## Bleaching wave in a low-k film under 58 nm light

### Problem

A helium plasma illuminates a low-k film of thickness $L$ = 400 nm at normal incidence for $t$ = 240 s. The wavelength is $\lambda$ = 58 nm and the irradiance is $I$ = 30 mW/cm². I treat a model film with these assumed parameters:

- initial density of methyl-bearing groups $c_0$ = 1.0 × 10²² cm⁻³;
- absorption cross-section per group $s$ = 2.0 × 10⁻¹⁷ cm²;
- quantum yield $q$ = 0.1 broken groups per absorbed photon.

I want (a) the concentration profile, (b) the position, width and speed of the carbon-loss front, (c) the fraction of carbon lost, and (d) the exposure that removes a fraction $f_*$ = 0.1.

### Solution

I assume that the groups are immobile, initially uniform and the only absorbers, and that they hold all the carbon in equal shares. A broken group stops absorbing and its carbon leaves. The film keeps its thickness, and no light is reflected or scattered.

**(a) Profile.** The photon energy is $E=2\pi\hbar c_{\rm light}/\lambda$ = 21.4 eV, or 3.42 × 10⁻¹⁸ J, so the incident flux is $F_0=I/E$ = 8.76 × 10¹⁵ cm⁻² s⁻¹.

With depth $x$ measured from the surface, the Beer–Lambert law and the balance of groups give

$$\frac{\partial F}{\partial x}=-scF,\qquad \frac{\partial c}{\partial t}=-qscF,$$

with $F(0,t)=F_0$ and $c(x,0)=c_0$. I introduce the optical depth $u=s\int_0^x c\,dx'$, so that $F=F_0e^{-u}$. Since $\partial_t c=q\,\partial_x F$, integration over depth yields

$$\frac{\partial u}{\partial t}=-qsF_0\left(1-e^{-u}\right).$$

I set $a=sc_0$ and $T=qsF_0t$. Then $w=e^u-1$ obeys $\partial w/\partial T=-w$, starting from $e^{ax}-1$, and therefore

$$u=\ln\left[1+(e^{ax}-1)e^{-T}\right].$$

Differentiating, with $c=\partial_x u/s$, I obtain

$$\boxed{\frac{c}{c_0}=\frac{e^{ax}}{e^{ax}+e^T-1}}$$

Here $a$ = 2.00 × 10⁵ cm⁻¹, or $1/a$ = 50 nm. The rate $qsF_0$ is 0.0175 s⁻¹, so $T$ = (0.0175 s⁻¹)(240 s) = 4.20.

**(b) Front.** For $T>0$ I rewrite the profile as

$$\frac{c}{c_0}=\frac{1}{1+e^{-a(x-x_h)}},\qquad x_h=\frac{\ln(e^T-1)}{a}.$$

It thus translates without changing shape. The half-concentration point $x_h$ enters the film at $T=\ln 2$ and now lies at

$x_h$ = (50 nm)(4.19) = 209 nm.

The points $c/c_0=1/10$ and $9/10$, both inside the film, are $2\ln 9/a$ = 220 nm apart. The speed is

$$\frac{dx_h}{dt}=\frac{v}{1-e^{-T}},\qquad v=\frac{qF_0}{c_0}.$$

This gives 0.889 nm/s. The large-$T$ limit, $v$ = 0.876 nm/s, is independent of the cross-section.

Depth $x$ runs across the whole film in the plot of $c/c_0$, drawn for exposures of 60, 120, 240 and 360 s with $1/a$ = 50 nm and $qsF_0$ = 0.0175 s⁻¹ held fixed. The profile keeps its shape and moves inward at a nearly constant speed once the front is inside the film. At $t$ = 240 s it crosses one half at $x_h$ = 209 nm, with the surface almost fully bleached and the back of the film almost intact.

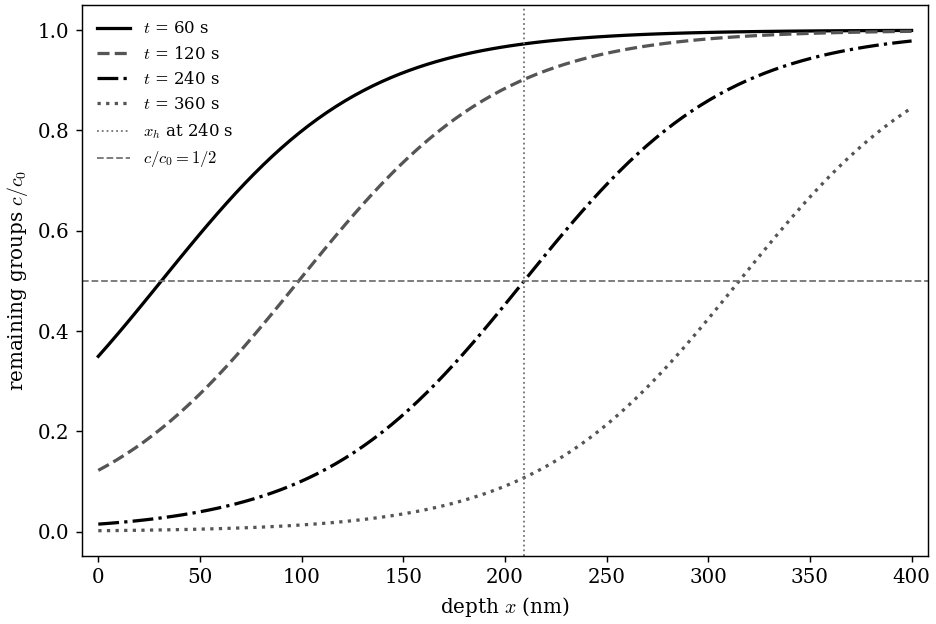

**(c) Carbon lost.** The number of surviving groups per area is $u(L,t)/s$, so the lost fraction is

$$f=1-\frac{u(L,t)}{aL}.$$

With $aL$ = 8 and $u(L,t)$ = 3.82, the model film has lost $f$ = 0.523, or $fc_0L$ = 2.09 × 10¹⁷ groups per cm².

As a check, I integrate the absorbed flux $F_0[1-e^{-u(L,t)}]$ numerically over the exposure and find 2.09 × 10¹⁸ photons per cm². Multiplying by $q$ returns the same loss, 2.09 × 10¹⁷ cm⁻².

**(d) Exposure for a given loss.** Setting $u(L,t)=(1-f_*)aL$ and solving for the dose, I get

$$T_*=\ln\frac{e^{aL}-1}{e^{(1-f_*)aL}-1}.$$

The model film reaches this loss at $t_*=T_*/(qsF_0)$ = 0.800/(0.0175 s⁻¹) = 45.7 s.